# Lognormal retention from Gaussian activation energies

## Problem

A DRAM array holds cells whose leakage currents are thermally activated. The activation energy differs from cell to cell and follows a Gaussian distribution.

(a) Derive the retention time of one cell.
(b) Derive the fraction of cells that have failed after a hold time $t$.
(c) Find the density, median, mean and logarithmic spread of the retention time.
(d) Show how the distribution changes with temperature, and find the hold times at two temperatures that produce the same failed fraction.
(e) Evaluate the failed fraction for an automotive DRAM at 125 °C with a refresh interval of 16 ms.

## Premises and conventions

1. Each cell is written to its full level at time zero and is left undisturbed until its next refresh. It fails when its storage node has lost the voltage $\Delta V$.
2. The storage capacitance $C$ is constant. During the loss of $\Delta V$ the leakage current keeps the value
$$I = I_0\,e^{-E_a/kT},\qquad I_0>0 .$$
3. $C$, $\Delta V$ and $I_0$ are the same for all cells and do not depend on temperature.
4. The activation energy $E_a$ of a given cell is constant in time and independent of temperature. Over the population it is Gaussian with mean $E>0$ and standard deviation $s_E>0$.
5. All cells have the same absolute temperature $T>0$, and $k$ is Boltzmann's constant.

The standard normal density and its cumulative function are
$$\varphi(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}},\qquad \Phi(x)=\int_{-\infty}^{x}\varphi(u)\,du=\tfrac12\,\mathrm{erfc}\!\left(-\frac{x}{\sqrt2}\right).$$
Logarithms are natural. The "failed fraction" is the probability that a cell drawn at random from the population has failed.

## Solution

### (a) Retention time of one cell

Charge conservation on the storage node gives, for the lost voltage $v$,
$$C\,\frac{dv}{dt}=I_0\,e^{-E_a/kT},\qquad v(0)=0 .$$
By premise 2 the right-hand side is constant, so integration yields
$$v(t)=\frac{I_0}{C}\,e^{-E_a/kT}\,t .$$
The retention time $t_r$ is defined by $v(t_r)=\Delta V$. Solving for it,
$$\boxed{t_r=t_0\,e^{E_a/kT}},\qquad t_0=\frac{C\,\Delta V}{I_0}. \tag{1}$$
By premise 3, $t_0$ is one number for all cells and all temperatures. Taking the logarithm,
$$\ln\frac{t_r}{t_0}=\frac{E_a}{kT}. \tag{2}$$

### (b) Failed fraction

A cell has failed at hold time $t$ if $t_r\le t$. Since $kT>0$, the right-hand side of (1) is a strictly increasing function of $E_a$. The condition on time is therefore equivalent to a condition on energy:
$$t_r\le t\quad\Longleftrightarrow\quad E_a\le E_{\rm th}(t,T),\qquad E_{\rm th}(t,T)=kT\ln\frac{t}{t_0}. \tag{3}$$
The failed cells are those whose activation energy lies at or below the threshold $E_{\rm th}$. With the Gaussian density of premise 4, their fraction is
$$F(t,T)=\int_{-\infty}^{E_{\rm th}}\frac{1}{s_E\sqrt{2\pi}}\exp\!\left[-\frac{(E_a-E)^2}{2s_E^2}\right]dE_a .$$
Substitute $u=(E_a-E)/s_E$, so that $dE_a=s_E\,du$. The upper limit becomes $(E_{\rm th}-E)/s_E$, and
$$F(t,T)=\Phi(z),\qquad z=\frac{kT\ln(t/t_0)-E}{s_E}. \tag{4}$$
Dividing numerator and denominator of $z$ by $kT$ gives the equivalent form
$$\boxed{F(t,T)=\Phi\!\left[\frac{\ln(t/t_0)-E/kT}{s_E/kT}\right]}. \tag{5}$$

By (2), $\ln t_r$ is a linear function of the Gaussian variable $E_a$. Hence $\ln t_r$ is Gaussian, which is the definition of a lognormal $t_r$. Its mean and standard deviation are
$$\langle\ln t_r\rangle=\ln t_0+\frac{E}{kT},\qquad \sigma(T)=\frac{s_E}{kT}. \tag{6}$$
The number $\sigma$ is the logarithmic spread. One standard deviation corresponds to a factor $e^{\sigma}$ in time.

### (c) Density, median and mean

**Density.** Differentiate (4) with respect to $t$ at fixed $T$. The chain rule with $\Phi'=\varphi$ and $\partial z/\partial t=kT/(s_E t)$ gives
$$f(t)=\frac{\partial F}{\partial t}=\frac{1}{\sigma t\sqrt{2\pi}}\exp\!\left[-\frac{\left(\ln(t/t_0)-E/kT\right)^2}{2\sigma^2}\right],\qquad t>0 .$$

**Median.** Half of the cells have failed when $\Phi(z)=\tfrac12$, that is, when $z=0$. From (4),
$$t_{\rm med}(T)=t_0\,e^{E/kT}. \tag{7}$$
With this quantity, (5) takes the short form
$$F=\Phi\!\left[\frac{\ln(t/t_{\rm med})}{\sigma}\right]. \tag{8}$$

**Mean.** Write $E_a=E+s_E u$ with $u$ standard normal. Then $t_r=t_{\rm med}\,e^{\sigma u}$ and
$$\langle t_r\rangle=t_{\rm med}\int_{-\infty}^{\infty}\frac{e^{\sigma u-u^2/2}}{\sqrt{2\pi}}\,du .$$
Completing the square, $\sigma u-u^2/2=\sigma^2/2-(u-\sigma)^2/2$. The shifted Gaussian integrates to one, so
$$\langle t_r\rangle=t_{\rm med}\,e^{\sigma^2/2}. \tag{9}$$
The mean exceeds the median because $\sigma^2>0$.

### (d) Effect of temperature

**The logarithmic spread shrinks.** In (6), $s_E$ is independent of temperature. For two temperatures $T_1<T_2$,
$$\frac{\sigma(T_2)}{\sigma(T_1)}=\frac{T_1}{T_2}<1 . \tag{10}$$
The spread in energy stays fixed, while the energy unit $kT$ against which it is measured grows.

**The failed fraction nevertheless rises.** At a fixed hold time, differentiate (4) with respect to $T$:
$$\frac{\partial F}{\partial T}=\varphi(z)\,\frac{k}{s_E}\ln\frac{t}{t_0}. \tag{11}$$
This is positive for $t>t_0$. In terms of (3), heating raises the threshold energy, and more cells lie below it.

**Each quantile has its own activation energy.** Let $t_p$ be the time at which the fraction $p$ has failed, and let $z_p$ satisfy $\Phi(z_p)=p$. Setting $z=z_p$ in (4) and solving for time,
$$t_p=t_0\exp\!\left[\frac{E+z_p s_E}{kT}\right],\qquad \frac{d\ln t_p}{d(1/kT)}=E+z_p s_E . \tag{12}$$
For $p<\tfrac12$, $z_p$ is negative. The early failures therefore follow an Arrhenius line with a smaller slope than the median does. This difference in slopes is the same fact as the shrinking spread: on heating, the median falls by a larger factor than the early quantiles do, and the quantiles move together on a logarithmic time axis.

**Equivalent hold times.** A hold time $t_1$ at $T_1$ and a hold time $t_2$ at $T_2$ give the same failed fraction if their threshold energies agree:
$$kT_1\ln\frac{t_1}{t_0}=kT_2\ln\frac{t_2}{t_0}.$$
Division by $kT_1$ and exponentiation give
$$t_1=t_0\left(\frac{t_2}{t_0}\right)^{T_2/T_1}. \tag{13}$$
Neither $E$ nor $s_E$ appears. Equal thresholds select the same cells, so the two hold times produce the same set of failures, cell by cell.

### (e) Numerical illustration

**Data.** The temperature is 125 °C, or $T=$ 398.15 K, and the hold time equals the refresh interval, $t=$ 16 ms. The model array has these assumed parameters: $t_0=$ 100 ns, $E=$ 0.6 eV and $s_E=$ 40 meV. The results below belong to this model array.

**Step 1: thermal energy and spread.** The thermal energy is $kT=$ 34.31 meV. Equation (6) gives
$\sigma=s_E/kT=$ 1.17, so one standard deviation is a factor of 3.21 in time.

**Step 2: median.** Equation (7) gives $t_{\rm med}=$ 3.93 s.

**Step 3: threshold energy.** Equation (3) gives $E_{\rm th}=kT\ln(t/t_0)=$ 0.411 eV. Cells with an activation energy up to this value fail within the refresh interval.

**Step 4: failed fraction.** Equation (4) gives $z=(E_{\rm th}-E)/s_E=$ −4.72, and therefore

**$F=\Phi(z)=$ 1.17 × 10⁻⁶.**

In an array of $2^{30}$ such cells the expected number of failures is $2^{30}F=$ 1260, by linearity of the expectation value.

**Check of the Gaussian premise.** The Gaussian also assigns probability to $E_a<0$, namely $\Phi(-E/s_E)$. These cells make up a share of 3.14 × 10⁻⁴⁵ of the failed fraction, so the calculated $F$ does not rest on negative activation energies.

**Comparison with a cooler array.** The same model array at 85 °C, with the same hold time, gives the second column of values:

| Quantity | 125 °C | 85 °C |
|---|---|---|
| Logarithmic spread $\sigma$ | 1.17 | 1.30 |
| Median retention time (s) | 3.93 | 27.7 |
| Argument $z$ | −4.72 | −5.75 |
| Failed fraction $F$ | 1.17 × 10⁻⁶ | 4.35 × 10⁻⁹ |

Heating reduces the logarithmic spread, as (10) requires, and raises the failed fraction, as (11) requires.

By (13), a hold time of 61.0 ms at 85 °C produces the same failures as 16 ms at 125 °C.

**Why the spread must be rescaled.** Suppose the median is moved correctly to 125 °C but the spread measured at 85 °C is kept. Equation (8) then gives a fraction of 1.08 × 10⁻⁵, which is 9.25 times the correct value. The sign of this error follows from (8): the hold time is shorter than the median, so $\ln(t/t_{\rm med})$ is negative, and dividing it by too large a spread brings the argument of $\Phi$ too close to zero.

Keeping the unscaled spread overstates the failed fraction by a factor that grows toward short hold times, while the two curves for 125 °C meet at the median. The figure shows $F$ against the hold time at 125 °C, with the correct and with the unscaled spread, and at 85 °C, for fixed $t_0=$ 100 ns, $E=$ 0.6 eV and $s_E=$ 40 meV.

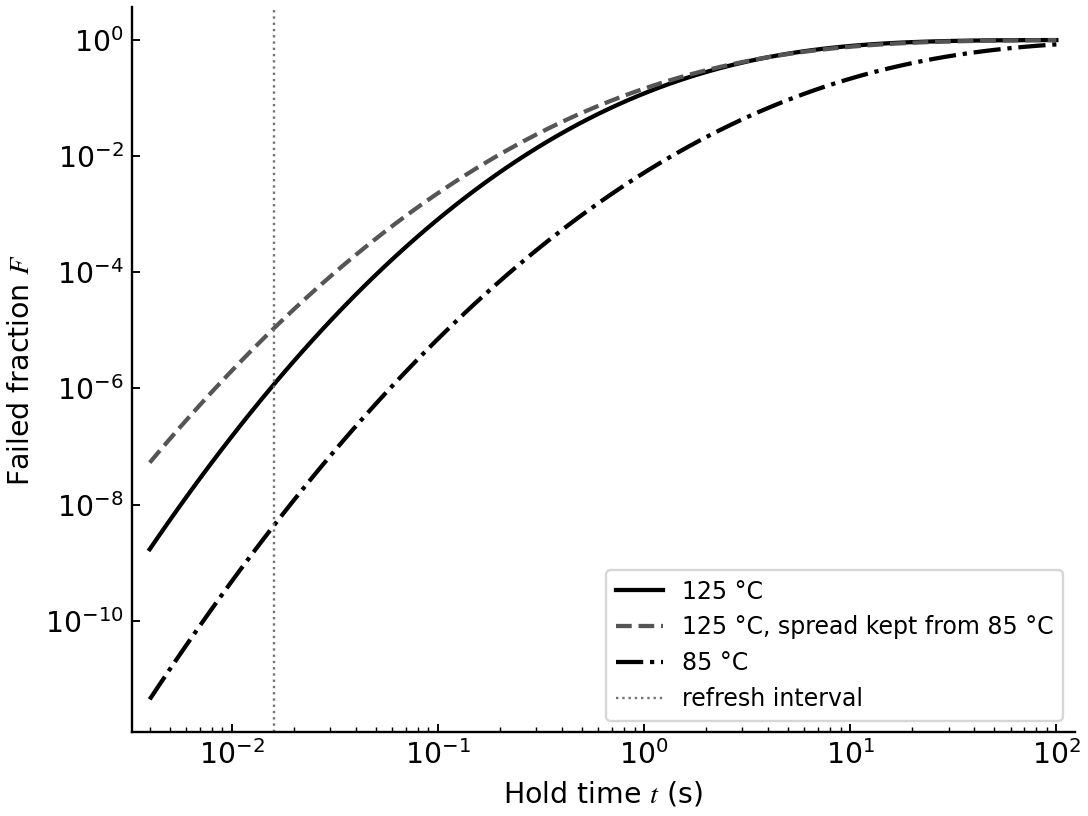

**Answer.** For the model array at 125 °C and a refresh interval of 16 ms, the retention time is lognormal with median 3.93 s and logarithmic spread 1.17, and the failed fraction is 1.17 × 10⁻⁶.